## Screening wave number of a thin two-dimensional electron gas in AlGaN/GaN: where does the exponential come from?

I model the channel of an AlGaN/GaN structure at 300 K as an ideally thin electron sheet with one occupied parabolic subband and a sheet density of 10¹² cm⁻². For the long-wavelength screening wave number I have the formula

$$
q_s=\frac{m e^2}{2\pi\varepsilon\hbar^2}\left[1-\exp\left(-\frac{\pi\hbar^2 n_s}{m k_BT}\right)\right].
$$

How is it derived, preferably in two ways that don't lean on each other? Why does the density drop out at $T=0$? And what value does it give for my channel?

---

## Answer

The bracket is the occupation of the lowest state of the subband. One route finds it from thermodynamics and Poisson's equation, the other from quantum-mechanical linear response and Coulomb's law.

### Conventions

- SI units. The electron charge is $-e$ with $e>0$, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the full permittivity, equal on both sides of the sheet.
- The sheet lies at $z=0$. Its electrons have energies $E_k=\hbar^2k^2/2m$, measured from the subband bottom, with two spin states and one valley.
- $f(E)=1/(e^{(E-\mu)/k_BT}+1)$ is the Fermi function of the unperturbed gas, and $f_0=f(0)$.
- A uniform fixed background neutralises the unperturbed sheet.
- All perturbations are static, have an in-plane wave vector $\mathbf q\neq0$, and are kept to first order.

The screening wave number is defined by the ratio of total to external potential in the sheet:

$$
\frac{\phi(q)}{\phi_{\rm ext}(q)}=\frac{q}{q+q_s}.
$$

If the response makes $q_s$ depend on $q$, the long-wavelength value is its limit for $q\to0$.

The number of states per area and energy follows from counting. A disc of radius $k$ holds $2\pi k^2/(2\pi)^2=k^2/2\pi$ states per unit area, which is $mE/(\pi\hbar^2)$. The density of states is therefore constant for $E>0$:

$$
D=\frac{m}{\pi\hbar^2}.
$$

### Route 1: local equilibrium and Poisson's equation

**Step 1: density against chemical potential.** Integrating the occupation over the constant density of states gives

$$
n(\mu)=D\int_0^\infty\frac{dE}{e^{(E-\mu)/k_BT}+1}
=Dk_BT\,\ln\left(1+e^{\mu/k_BT}\right).
$$

The integral is elementary because $-k_BT\ln(1+e^{(\mu-E)/k_BT})$ is an antiderivative of the integrand and vanishes at the upper limit.

**Step 2: the thermodynamic density of states.** Differentiation gives

$$
\frac{\partial n}{\partial\mu}=D\,\frac{e^{\mu/k_BT}}{1+e^{\mu/k_BT}}
=D\left(1-\frac{1}{1+e^{\mu/k_BT}}\right).
$$

Step 1, solved for the logarithm at $n=n_s$, says $1+e^{\mu/k_BT}=e^{n_s/Dk_BT}$. Hence

$$
\frac{\partial n}{\partial\mu}=D\left(1-e^{-n_s/Dk_BT}\right).
$$

**Step 3: the induced charge.** A potential $\phi(\mathbf r)$ in the sheet shifts the local subband bottom by $-e\phi(\mathbf r)$. In equilibrium the electrochemical potential is the same everywhere, so the distance from the local bottom to it becomes $\mu+e\phi(\mathbf r)$. The Thomas-Fermi premise is that the local density is the density of a uniform gas at that value:

$$
n(\mathbf r)=n\big(\mu+e\phi(\mathbf r)\big)
\quad\Rightarrow\quad
\delta n=e\phi\,\frac{\partial n}{\partial\mu}.
$$

The induced sheet charge is

$$
\sigma_{\rm ind}=-e\,\delta n=-e^2\frac{\partial n}{\partial\mu}\,\phi .
$$

**Step 4: the potential of a charge wave.** Let the sheet carry the total charge density $\sigma e^{i\mathbf q\cdot\mathbf r}$. Outside the sheet, Laplace's equation for $\phi(z)e^{i\mathbf q\cdot\mathbf r}$ reads $\phi''(z)=q^2\phi(z)$. The solution that is bounded on both sides and continuous at the sheet is $\phi(z)=\phi(0)e^{-q|z|}$. Gauss's law fixes the jump of its slope:

$$
\phi'(0^+)-\phi'(0^-)=-2q\,\phi(0)=-\frac{\sigma}{\varepsilon}
\quad\Rightarrow\quad
\phi(0)=\frac{\sigma}{2\varepsilon q}.
$$

The single power of $q$ comes from the field lines that leave the plane.

**Step 5: self-consistency.** The total charge is external plus induced, $\sigma=\sigma_{\rm ext}+\sigma_{\rm ind}$. Inserting step 3 into step 4 gives

$$
2\varepsilon q\,\phi=\sigma_{\rm ext}-e^2\frac{\partial n}{\partial\mu}\phi
\quad\Rightarrow\quad
\phi=\frac{\sigma_{\rm ext}}{2\varepsilon(q+q_s)},
\qquad
q_s=\frac{e^2}{2\varepsilon}\frac{\partial n}{\partial\mu}.
$$

Without the gas the potential is $\phi_{\rm ext}=\sigma_{\rm ext}/(2\varepsilon q)$, so the ratio has the defining form. With step 2 and $D=m/\pi\hbar^2$,

$$
\boxed{\,q_s=\frac{me^2}{2\pi\varepsilon\hbar^2}\left[1-\exp\left(-\frac{\pi\hbar^2n_s}{mk_BT}\right)\right]\,}
$$

### Route 2: linear response of plane waves and Coulomb's law

This route doesn't use a local density relation, the function $n(\mu)$ or Poisson's equation. It starts from the one-electron density matrix.

**Step 1: first-order density matrix.** Let the electrons have the total potential energy $U(\mathbf r)$ with Fourier component $U_q$. In a stationary state the density matrix commutes with the Hamiltonian. To first order, $[H_0,\delta\rho]+[U,\rho_0]=0$. Between plane waves $\mathbf k+\mathbf q$ and $\mathbf k$ this reads

$$
(E_{\mathbf k+\mathbf q}-E_{\mathbf k})\,\delta\rho_{\mathbf k+\mathbf q,\mathbf k}
=\big[f(E_{\mathbf k+\mathbf q})-f(E_{\mathbf k})\big]U_{\mathbf k+\mathbf q,\mathbf k}.
$$

Where the two energies coincide, which happens on a line of zero area in the $\mathbf k$ plane, the equilibrium matrix elements are the continuous limit. Summing over $\mathbf k$ and both spins gives $\delta n_q=-\Pi(q)U_q$ with

$$
\Pi(q)=2\int\frac{d^2k}{(2\pi)^2}\,
\frac{f(E_{\mathbf k})-f(E_{\mathbf k+\mathbf q})}{\Delta},
\qquad \Delta=E_{\mathbf k+\mathbf q}-E_{\mathbf k}.
$$

**Step 2: one Fermi function instead of two.** Replace $1/\Delta$ by $\Delta/(\Delta^2+\eta^2)={\rm Re}\,[1/(\Delta+i\eta)]$ and let $\eta\to0^+$ at the end. The integrand is non-negative and grows monotonically to the original one, so the limit is the original integral. At finite $\eta$ the two terms may be integrated separately. In the second, substitute $\mathbf k\to-\mathbf k-\mathbf q$. This exchanges $E_{\mathbf k}$ and $E_{\mathbf k+\mathbf q}$ and reverses the sign of $\Delta$, so the second term equals the first:

$$
\Pi(q)=\lim_{\eta\to0^+}4\int\frac{d^2k}{(2\pi)^2}\,f(E_k)\,{\rm Re}\,\frac{1}{\Delta+i\eta}.
$$

**Step 3: the angle.** With $\theta$ the angle between $\mathbf k$ and $\mathbf q$, $\Delta=A+B\cos\theta$, where $A=\hbar^2q^2/2m$ and $B=\hbar^2kq/m$. The substitution $t=\tan(\theta/2)$ for real $z>B$, continued analytically to $z=A+i\eta$, gives

$$
\int_0^{2\pi}\frac{d\theta}{z+B\cos\theta}=\frac{2\pi}{\sqrt{z-B}\,\sqrt{z+B}}.
$$

For $\eta\to0^+$ there are two cases:

- If $k<q/2$, then $A>B$ and the result is real, $2\pi/\sqrt{A^2-B^2}$.
- If $k>q/2$, then $A<B$, the first root becomes imaginary, and the real part is zero.

The modulus of the angular integral never exceeds $2\pi/\sqrt{|A^2-B^2|}$. Multiplied by $k f(E_k)$ this bound is integrable over $k$, so the limit may be taken under the $k$ integral.

**Step 4: the radial integral.** Since $\sqrt{A^2-B^2}=(\hbar^2q/2m)\sqrt{q^2-4k^2}$,

$$
\Pi(q)=\frac{4m}{\pi\hbar^2}\int_0^{q/2}\frac{k\,f(E_k)\,dk}{q\sqrt{q^2-4k^2}}.
$$

Now set $u=\sqrt{1-4k^2/q^2}$. Then $k\,dk=-(q^2/4)\,u\,du$ and $\sqrt{q^2-4k^2}=qu$, which leaves

$$
\Pi(q)=D\int_0^1 f\left(\frac{\hbar^2q^2}{8m}(1-u^2)\right)du .
$$

The static response at wave number $q$ is thus an average of the occupation over states with $k\le q/2$. For $q\to0$ the argument tends to zero for every $u$, and since $f\le1$ the limit passes through the integral:

$$
\Pi(0^+)=D f_0 .
$$

**Step 5: the occupation at the bottom in terms of density.** The Fermi function obeys $df/dE=-f(1-f)/k_BT$, so $f\,dE=-k_BT\,df/(1-f)$. The density becomes an integral over occupation, from $f_0$ at the bottom to zero at high energy:

$$
n_s=D\int_0^\infty f\,dE=Dk_BT\int_0^{f_0}\frac{df}{1-f}=-Dk_BT\ln(1-f_0).
$$

Therefore $f_0=1-e^{-n_s/Dk_BT}$, without the chemical potential having been computed.

**Step 6: Coulomb's law in the plane.** Two electrons in the sheet repel with energy $e^2/(4\pi\varepsilon r)$. With a convergence factor $e^{-\lambda r}$, its two-dimensional Fourier transform is

$$
v(q)=\frac{e^2}{4\pi\varepsilon}\lim_{\lambda\to0^+}2\pi\int_0^\infty J_0(qr)e^{-\lambda r}dr
=\frac{e^2}{2\varepsilon}\lim_{\lambda\to0^+}\frac{1}{\sqrt{q^2+\lambda^2}}
=\frac{e^2}{2\varepsilon q}.
$$

Each electron feels the external potential and the mean repulsion of the displaced electrons, $U_q=U_{{\rm ext},q}+v(q)\,\delta n_q$. Inserting $\delta n_q=-\Pi U_q$ gives

$$
\frac{U_q}{U_{{\rm ext},q}}=\frac{1}{1+v(q)\Pi(q)}=\frac{q}{q+q_s(q)},
\qquad q_s(q)=\frac{e^2}{2\varepsilon}\Pi(q).
$$

The limit $q\to0$ with steps 4 and 5 is

$$
q_s=\frac{e^2D}{2\varepsilon}f_0=\frac{me^2}{2\pi\varepsilon\hbar^2}\left[1-\exp\left(-\frac{\pi\hbar^2n_s}{mk_BT}\right)\right],
$$

the boxed result again.

### Why the density drops out at $T=0$

Write $x=\pi\hbar^2n_s/(mk_BT)$. For any fixed $n_s>0$, $x\to\infty$ as $T\to0$, and

$$
q_s\to q_0=\frac{me^2}{2\pi\varepsilon\hbar^2}.
$$

In route 1 this is the constant density of states: adding electrons raises $\mu$ but leaves $\partial n/\partial\mu=D$. In route 2 the lowest state is fully occupied, $f_0=1$, whatever the density.

In the opposite limit, $x\to0$, the bracket becomes $x$. The mass and $\hbar$ cancel, which leaves the classical value

$$
q_{\rm cl}=\frac{e^2n_s}{2\varepsilon k_BT}.
$$

Because $1-e^{-x}=\int_0^xe^{-t}dt$ is smaller than both 1 and $x$ for $x>0$, the full result lies below both $q_0$ and $q_{\rm cl}$ at every positive temperature and density.

### The value for your channel

I take an assumed effective mass of 0.2 free-electron masses. For the permittivity I use the compiled static dielectric constant of wurtzite GaN along $c$, 10.4 at 300 K (Ioffe Institute). The model applies this value to all field directions and to both sides of the sheet.

At 10¹² cm⁻² this gives $x=$ 0.463 and $f_0=$ 0.371. The zero-temperature value is $q_0=$ 0.727 nm⁻¹, and the result at 300 K is

$q_s=$ 0.269 nm⁻¹, or $1/q_s=$ 3.71 nm.

The full $q_s$ bends away from the classical line and levels off towards $q_0$ around the density where the two limits cross, $n_s=Dk_BT=$ 2.16 × 10¹² cm⁻². All three wave numbers are plotted against sheet density at 300 K, with the mass fixed at 0.2 free-electron masses and $\varepsilon_r=$ 10.4. Your channel lies below the crossing, where $q_s$ still rises with density but is already visibly smaller than $q_{\rm cl}$.

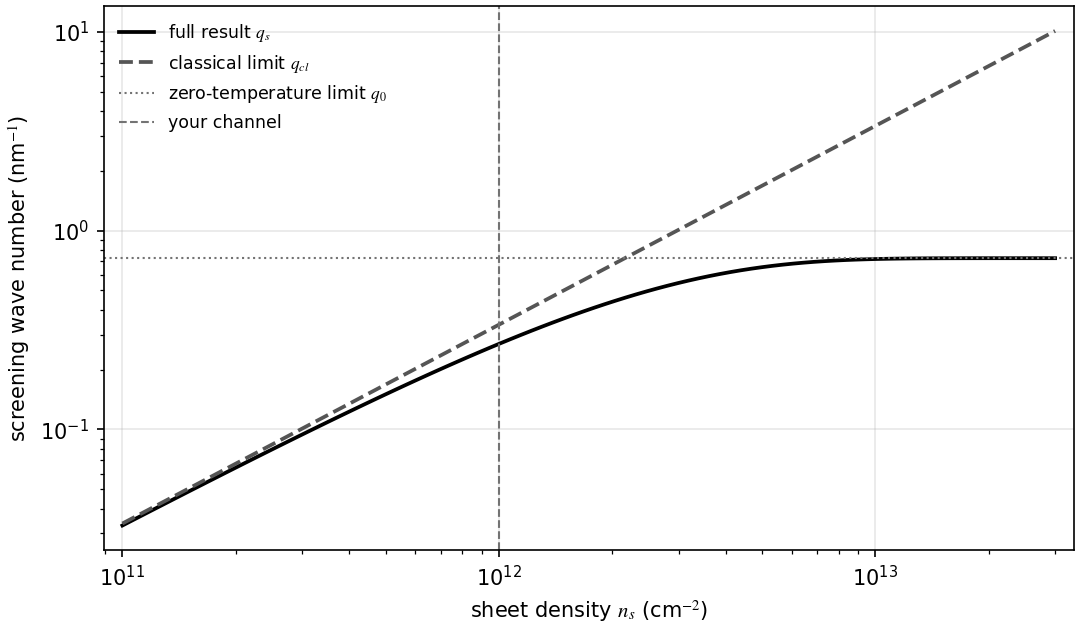

A potential wave with $q=q_s$ is reduced to half its external amplitude if the long-wavelength response is used. The same model at three densities and 300 K gives:

| $n_s$ (cm⁻²) | $f_0$ | $q_s$ (nm⁻¹) | $q_{\rm cl}$ (nm⁻¹) |
|---|---|---|---|
| 10¹¹ | 0.0452 | 0.0329 | 0.0337 |
| 10¹² | 0.371 | 0.269 | 0.337 |
| 10¹³ | 0.990 | 0.720 | 3.37 |

Since the mass is assumed, its weight in the answer matters. Differentiating the logarithm of the result at fixed $n_s$, $T$ and $\varepsilon$ gives

$$
\frac{\partial\ln q_s}{\partial\ln m}=1-\frac{x}{e^x-1},
$$

which is 0.214 for your channel. A small relative change of the mass enters $q_s$ multiplied by this factor.

### What each route assumes

**Both routes** assume:

- an ideally thin sheet with one parabolic, isotropic subband, two spin states and one valley;
- thermal equilibrium and a static perturbation, treated to first order;
- the same isotropic permittivity above and below, with no gate or other conductor nearby;
- electrons that interact through their mean electrostatic potential, without exchange or correlation.

**Route 1** adds the local relation $n(\mathbf r)=n(\mu+e\phi(\mathbf r))$. It is a premise there, and it removes any $q$ dependence from $q_s$. In return, the intermediate formula $q_s=(e^2/2\varepsilon)\,\partial n/\partial\mu$ needs no parabolic band. The band shape enters through $n(\mu)$, so another density of states can be inserted at that point.

**Route 2** needs no local relation, but it does need plane-wave states and their energies from the start. It proves the local result as the limit $q\to0$ and also supplies the response at finite $q$. Since $f$ falls with energy, step 4 gives the bounds

$$
f\left(\frac{\hbar^2q^2}{8m}\right)\le\frac{\Pi(q)}{D}\le f_0 .
$$

For your channel at $q$ equal to the long-wavelength $q_s$, the integral gives $\Pi(q)/\Pi(0^+)=$ 0.945. This is the factor by which route 1 and route 2 differ in the screening wave number at that $q$, within the model.

At $T=0$ the difference vanishes over a finite range. All states with $k\le q/2$ are filled as long as $q<2k_F$, where $k_F=\sqrt{2\pi n_s}$, so $q_s(q)=q_0$ there without taking the long-wavelength limit.